Dear colleague,

To leading order, the low levels of a deep symmetric square well are those of a hard-wall well that is wider by a length $2\delta$, and $\delta$ depends on the effective masses on both sides of the interface. I derive this for you as a worked problem on a silicon well, and then invert it so that you can convert a level spacing into a layer width.

## The problem

A Si layer of width $L$ = 15 nm lies between two barriers of Si$_{0.7}$Ge$_{0.3}$. The growth axis is $z$, the layer occupies $-L/2<z<L/2$, and the barriers extend to infinity. I model the $\Delta_2$ valleys, the pair of conduction-band valleys whose wave vectors lie along $z$, by one parabolic band each. I take the two valleys to be equivalent and uncoupled and the Hamiltonian to be independent of spin, so that one scalar envelope function $\psi(z)$ describes each orbital level. There is a single electron with zero in-plane wave vector, the interfaces are abrupt, and no electric or magnetic field is applied.

Energies are measured from the $\Delta_2$ band edge in the well. The band edge in the barriers lies higher by a step $V$, which includes any shift due to strain. With $m_e$ the free-electron mass, I assume the following round parameters:

| Assumed parameter | Symbol | Value |
|---|---|---|
| Mass along $z$ in the well | $m_w$ | 0.9 $m_e$ |
| Mass along $z$ in the barriers | $m_b$ | 1.0 $m_e$ |
| Band-edge step | $V$ | 150 meV |

Every number computed below rests on these assumptions and belongs to the model, not to the material. The envelope obeys

$$-\frac{\hbar^2}{2}\frac{d}{dz}\left(\frac{1}{m(z)}\frac{d\psi}{dz}\right)+U(z)\,\psi=E\,\psi, \tag{1}$$

with $m=m_w$ and $U=0$ in the well, and $m=m_b$ and $U=V$ in the barriers. This ordering of the mass and the derivatives, the BenDaniel–Duke form, is a premise of the model.

Here are the five tasks.

1. Find the condition that fixes the bound levels, and count them.
2. Show that the low levels follow the hard-wall formula with an effective width, and evaluate that width and the two lowest levels.
3. Derive the leading correction to this formula and compare it with numerical roots of the full condition.
4. Find how the ground level responds to the width, the step and the masses, and find the probability that the electron is in a barrier.
5. Suppose that you read a spacing of 4.70 meV between the two lowest levels of another sample with the same model parameters. Find its layer width from this made-up reading. Then show how the spacings of two wells of known widths, 15 nm and 20 nm, determine $\delta$.

## 1. The level condition

The kinetic term in (1) is a positive operator and $U\ge 0$, so a bound level has $E>0$. Decay in the barriers requires $E<V$. The wave number in the well and the decay constant in the barriers are then real:

$$k=\frac{\sqrt{2m_wE}}{\hbar},\qquad \kappa=\frac{\sqrt{2m_b(V-E)}}{\hbar}.$$

Integrate (1) over a vanishing interval around an interface. Since $U$ and $E$ are finite, $\psi'/m$ is continuous there. The slope $\psi'$ is therefore bounded, and $\psi$ is continuous too. The slope itself jumps: on the barrier side it is $m_b/m_w$ times its value on the well side.

The well is symmetric, so each state is even or odd and it is enough to match at $z=L/2$. Inside the well $\psi=A\cos kz$ or $\psi=A\sin kz$, and in the right barrier $\psi=\psi(L/2)\,e^{-\kappa(z-L/2)}$. Equating $\psi'/(m\psi)$ on the two sides gives

$$\frac{k}{m_w}\tan\frac{kL}{2}=\frac{\kappa}{m_b}\quad\text{(even)},\qquad -\frac{k}{m_w}\cot\frac{kL}{2}=\frac{\kappa}{m_b}\quad\text{(odd)}. \tag{2}$$

To join the two conditions, define an angle $\theta$ between $0$ and $\pi/2$ by

$$\tan\theta=\frac{m_b\,k}{m_w\,\kappa}. \tag{3}$$

The even condition becomes $\cot(kL/2)=\tan\theta$, so $kL+2\theta$ is an odd multiple of $\pi$. The odd condition becomes $\tan(kL/2)=-\tan\theta$, so $kL+2\theta$ is an even multiple of $\pi$. Together they read

$$kL+2\theta=n\pi,\qquad n=1,2,3,\dots \tag{4}$$

Odd $n$ labels the even states, and $n=1$ is the ground state.

Now introduce the mass ratio, a reduced wave number and two constants of the well:

$$r=\frac{m_b}{m_w},\qquad x=\sqrt{\frac{E}{V}},\qquad k_0=\frac{\sqrt{2m_wV}}{\hbar},\qquad \kappa_0=\frac{\sqrt{2m_bV}}{\hbar}=\sqrt r\,k_0 .$$

Then $k=k_0x$ and $\kappa=\kappa_0\sqrt{1-x^2}$, and (3) and its derivative become

$$\theta(x)=\arctan\frac{\sqrt r\,x}{\sqrt{1-x^2}},\qquad \frac{d\theta}{dx}=\frac{\sqrt r}{\sqrt{1-x^2}\,\left[1+(r-1)x^2\right]}. \tag{5}$$

The derivative is positive for $0<x<1$. The left side of (4) thus rises steadily from $0$ at $x=0$ to $k_0L+\pi$ at $x=1$, and there is one level for each $n$ with $n-1<k_0L/\pi$. The count does not depend on the barrier mass.

For the numbers, I use the two constants

$$C_w=\frac{\hbar^2}{2m_w}=42.33\ \text{meV nm}^2,\qquad C_b=\frac{\hbar^2}{2m_b}=38.10\ \text{meV nm}^2 .$$

They give $k_0=\sqrt{V/C_w}$ = 1.882 nm$^{-1}$ and $k_0L/\pi$ = 8.988. The model well holds 9 orbital levels in each valley.

## 2. The effective width

By a low level in a deep well I mean one that satisfies the two conditions

$$\frac{E}{V}\ll 1,\qquad \frac{m_b}{m_w}\,\frac{E}{V}\ll 1. \tag{6}$$

The first lets me replace $\kappa$ by $\kappa_0$ in (3). The second makes $\tan\theta$ small, so that I can replace the tangent by its argument. The angle is then proportional to the wave number:

$$\theta\simeq\sqrt r\,x=k\delta,\qquad \delta=\frac{m_b}{m_w\kappa_0}=\frac{\hbar}{m_w}\sqrt{\frac{m_b}{2V}}. \tag{7}$$

Condition (4) turns into $k(L+2\delta)=n\pi$, and $E=\hbar^2k^2/(2m_w)$ gives the result:

$$\boxed{\,E_n^{\rm eff}=\frac{n^2\pi^2\hbar^2}{2m_wL_{\rm eff}^2},\qquad L_{\rm eff}=L+\frac{2m_b}{m_w\kappa_0}\,} \tag{8}$$

For $V\to\infty$ at fixed masses, $\delta$ vanishes and (8) becomes the hard-wall formula $E_n^{\rm hw}=n^2\pi^2\hbar^2/(2m_wL^2)$.

You can read the meaning of $\delta$ from the envelope. By (3), the solution inside the well is proportional to $\sin[\theta+k(L/2-z)]$. Continued past the interface, this sinusoid would vanish at $z=L/2+\theta/k$. Under conditions (6), $\theta/k$ tends to $\delta$ whatever the value of $n$, so all the low levels share the same pair of fictitious walls. The distance $\delta$ differs from the decay length $1/\kappa_0$ by the factor $m_b/m_w$ because of the jump in slope at the interface.

With $r$ = 1.111, the data give

$$\kappa_0=\sqrt{\frac{V}{C_b}}=\sqrt{\frac{150\ \text{meV}}{38.10\ \text{meV nm}^2}}=1.984\ \text{nm}^{-1},$$

$$\delta=\frac{1.111}{1.984\ \text{nm}^{-1}}=0.560\ \text{nm},\qquad L_{\rm eff}=15\ \text{nm}+1.12\ \text{nm}=16.12\ \text{nm},$$

$$E_1^{\rm eff}=\frac{\pi^2\times 42.33\ \text{meV nm}^2}{(16.12\ \text{nm})^2}=1.608\ \text{meV}.$$

The second level is four times as high, at 6.431 meV, and the spacing between the two is 4.824 meV. The two small quantities in (6) are 0.0107 and 0.0119 for the ground level, and four times these values for the second level.

Hard walls at the physical interfaces would put the ground level at 1.857 meV and make the spacing 5.571 meV. Both exceed the values from (8) by the factor $(L_{\rm eff}/L)^2$ = 1.155.

## 3. The error of the formula

Expanding the derivative in (5) at fixed $r$ gives $d\theta/dx=\sqrt r\,[1+(3/2-r)x^2+O(x^4)]$. Integration from $\theta(0)=0$, with $\sqrt r\,x=k\delta$, yields

$$\theta=k\delta\left[1+\left(\frac12-\frac r3\right)x^2+O(x^4)\right].$$

With this term kept, condition (4) reads

$$kL_{\rm eff}\left[1+\frac{\delta}{L_{\rm eff}}\left(1-\frac{2r}{3}\right)x^2\right]\simeq n\pi .$$

In the small term I may put $x^2=E_n^{\rm eff}/V$. Solving for $k$ and squaring doubles the relative correction, so the relative deviation of the level from (8) is, to leading order,

$$\epsilon_n\equiv\frac{E_n}{E_n^{\rm eff}}-1\simeq-\frac{2\delta}{L_{\rm eff}}\left(1-\frac{2r}{3}\right)\frac{E_n^{\rm eff}}{V}. \tag{9}$$

It grows as $n^2$ and changes sign at $r=3/2$. In our well $2\delta/L_{\rm eff}$ = 0.0695 and $1-2r/3$ = 0.259, so (9) predicts $\epsilon_1$ = −0.0193%.

For $r\le 3/2$ the sign of the deviation follows without any expansion. In that range $0<1+(r-1)x^2\le 1+x^2/2$, and the square of the denominator of $d\theta/dx$ in (5) is at most

$$(1-x^2)\left(1+\frac{x^2}{2}\right)^2=1-\frac34x^4-\frac14x^6<1 .$$

Hence $d\theta/dx>\sqrt r$ and $\theta>k\delta$ throughout $0<x<1$. Condition (4) then gives $n\pi>kL_{\rm eff}$, and every bound level obeys

$$E_n<E_n^{\rm eff}<E_n^{\rm hw}\qquad (r\le 3/2).$$

Our mass ratio lies in this range, so you can use (8) as an upper bound for all the levels of the model well.

For the comparison I solve (4) numerically for $x$, with the full $\theta(x)$ of (5), and set $E_n=Vx^2$.

| $n$ | $E_n^{\rm hw}$ (meV) | $E_n^{\rm eff}$ (meV) | $E_n$ from (4) (meV) | $\epsilon_n$ from the root (%) | $\epsilon_n$ from (9) (%) |
|---|---|---|---|---|---|
| 1 | 1.8569 | 1.6079 | 1.6076 | −0.0194 | −0.0193 |
| 2 | 7.4278 | 6.4315 | 6.4264 | −0.0789 | −0.0772 |
| 3 | 16.712 | 14.471 | 14.444 | −0.182 | −0.174 |
| 9 | 150.41 | 130.24 | 126.33 | −3.00 | −1.56 |

The hard-wall ground level is too high by 15.5%, while the effective-width value is too high by 0.0194%. For the ground level, (9) reproduces the remaining deviation to within 1% of its size. The highest level has $E_9/V$ = 0.842, which violates (6), and its deviation is 1.9 times the leading-order estimate.

The ground level $E_1$ is plotted here against the layer width, with $m_w$ = 0.9 $m_e$, $m_b$ = 1.0 $m_e$ and $V$ = 150 meV held fixed. You can see that the effective-width formula (8) follows the root of (4) closely and lies visibly above it only in the narrowest wells, where $E_1$ becomes comparable to $V$ and conditions (6) fail. The hard-wall value is too high at every width, and in the narrowest wells it even exceeds the step.

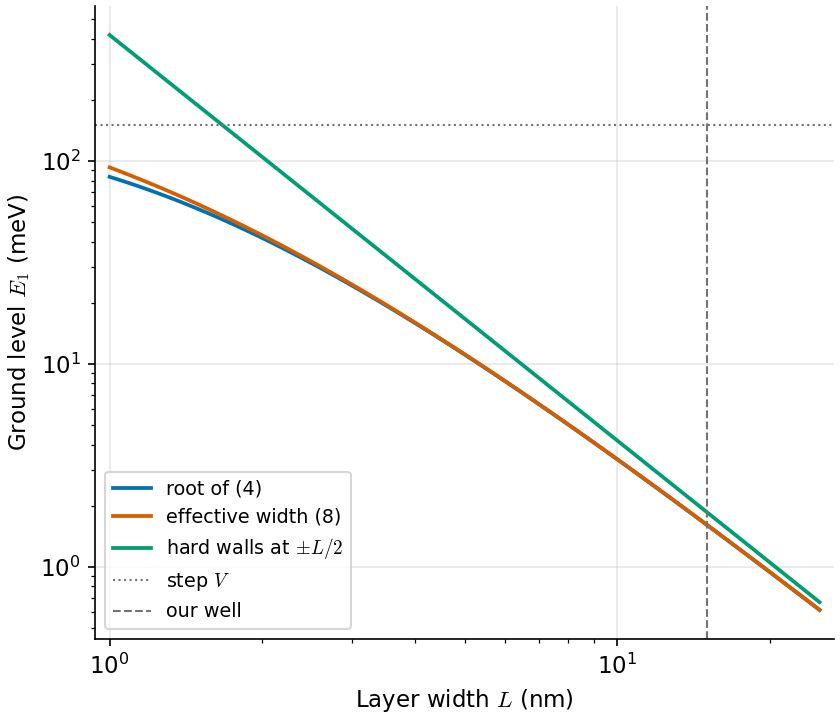

## 4. Response to the parameters

Differentiating (8) with respect to the width gives

$$\frac{\partial E_n^{\rm eff}}{\partial L}=-\frac{2E_n^{\rm eff}}{L_{\rm eff}}. \tag{10}$$

The ground level of our well therefore falls at a rate of 0.199 meV per nm of added width. The hard-wall formula gives 0.248 meV per nm, which is larger by the factor $(L_{\rm eff}/L)^3$ = 1.24.

By (7), $\delta$ is proportional to $m_b^{1/2}\,m_w^{-1}\,V^{-1/2}$. The logarithmic derivatives of (8) are then

$$\frac{\partial\ln E_n^{\rm eff}}{\partial\ln V}=\frac{2\delta}{L_{\rm eff}},\qquad \frac{\partial\ln E_n^{\rm eff}}{\partial\ln m_b}=-\frac{2\delta}{L_{\rm eff}},\qquad \frac{\partial\ln E_n^{\rm eff}}{\partial\ln m_w}=-1+\frac{4\delta}{L_{\rm eff}}. \tag{11}$$

Their values are 0.0695, −0.0695 and −0.861. A small relative error in the well mass thus moves the level 12 times as far as the same relative error in the step or in the barrier mass.

The negative sign of the second derivative in this list means that a heavier barrier lowers the level, although it shortens the tail of the envelope. The two lengths move in opposite directions, since $1/\kappa_0=1/(\sqrt r\,k_0)$ and $\delta=\sqrt r/k_0$. To show you both trends, I keep $L$, $V$ and $m_w$ fixed and assume three other barrier masses:

| $m_b/m_w$ | $1/\kappa_0$ (nm) | $\delta$ (nm) | $E_1^{\rm eff}$ (meV) | $E_1$ from (4) (meV) |
|---|---|---|---|---|
| 1/2 | 0.751 | 0.376 | 1.6840 | 1.6834 |
| 1 | 0.531 | 0.531 | 1.6194 | 1.6190 |
| 2 | 0.376 | 0.751 | 1.5342 | 1.5347 |

For equal masses the two lengths coincide. In the last row the root lies above the effective-width value, as (9) requires for $r>3/2$. If you dropped the mass ratio in our original well and used the width $L+2/\kappa_0$ = 16.01 nm, you would obtain a ground level of 1.630 meV, too high by 1.4%.

For the barrier probability, note that (4) gives $\psi(L/2)^2=A^2\sin^2\theta$ for either parity. The two tails together contribute $A^2\sin^2\theta/\kappa$ to the norm, and the well contributes $A^2[L/2+\sin 2\theta/(2k)]$. The probability of finding the electron in one barrier or the other is therefore

$$P_b=\frac{\sin^2\theta/\kappa}{L/2+\sin 2\theta/(2k)+\sin^2\theta/\kappa}. \tag{12}$$

Under conditions (6), the numerator tends to $(k\delta)^2/\kappa_0=\delta\,E/V$ and the denominator to $L/2+\delta$. With $k=n\pi/L_{\rm eff}$ this leaves

$$P_b\simeq\frac{2\delta}{L_{\rm eff}}\,\frac{E_n^{\rm eff}}{V}=\frac{2\pi^2n^2}{r}\left(\frac{\delta}{L_{\rm eff}}\right)^3. \tag{13}$$

The Hellmann–Feynman theorem for a normalized, nondegenerate bound state gives a second route. The derivative of the Hamiltonian with respect to $V$ is the projector onto the barriers, so $P_b=\partial E_n/\partial V$, and the first relation in (11) returns (13).

For the ground state, (13) gives 0.0745%, and (12) evaluated at the numerical root gives 0.0748%. The same state lies 13.4% below its hard-wall energy. These sizes differ because the relative shift of the level is of first order in $\delta/L_{\rm eff}$, whereas the barrier probability is of third order.

## 5. From a spacing to a width

Call the spacing of the two lowest levels $D=E_2-E_1$. When both levels satisfy (6), equation (8) gives $D=3\pi^2C_w/L_{\rm eff}^2$. Since $\delta$ does not depend on $L$, the inversion is

$$L=\pi\sqrt{\frac{3C_w}{D}}-2\delta. \tag{14}$$

For your reading,

$$L=\pi\sqrt{\frac{3\times 42.33\ \text{meV nm}^2}{4.70\ \text{meV}}}-1.12\ \text{nm}=16.33\ \text{nm}-1.12\ \text{nm}=15.21\ \text{nm}.$$

As a check, I put this width back into the full condition (4). The roots give a spacing of 4.696 meV, which differs from the reading by 0.095%. A hard-wall analysis would report the first term of (14) as the layer width and overestimate it by $2\delta$. The inferred width also depends on the assumed step: doubling $V$ divides $\delta$ by $\sqrt2$ and raises the inferred $L$ by 0.33 nm.

All the levels in (8) depend on the parameters through the single combination $m_wL_{\rm eff}^2$. At this order, further spacings of the same well therefore cannot separate $L$ from $\delta$. Two wells with the same masses and step and with known widths $L$ and $L'$ do separate them, because

$$\frac{1}{\sqrt D}=\frac{L+2\delta}{\pi\sqrt{3C_w}}$$

is a straight line in $L$. Its slope fixes $m_w$, and it crosses zero at $L=-2\delta$. If $D$ and $D'$ are the two spacings, the ratio $\rho=\sqrt{D/D'}$ equals $(L'+2\delta)/(L+2\delta)$, from which

$$2\delta=\frac{L'-\rho L}{\rho-1}. \tag{15}$$

To test this, I use the roots of (4) in place of readings. They give $D$ = 4.8189 meV for the 15 nm well and $D'$ = 2.8088 meV for the 20 nm well, so that $\rho$ = 1.3098. Equation (15) returns $2\delta$ = 1.14 nm, against 1.12 nm from (7). The excess of 1.7% comes from the deviations $\epsilon_n$, which (15) omits.

With $m_w$ and $\delta$ in hand, (7) gives you

$$\frac{m_b}{V}=\frac{2m_w^2\delta^2}{\hbar^2}.$$

At the order of (8), the low levels thus determine the ratio of the barrier mass to the step, and two barriers with the same ratio give the same effective width.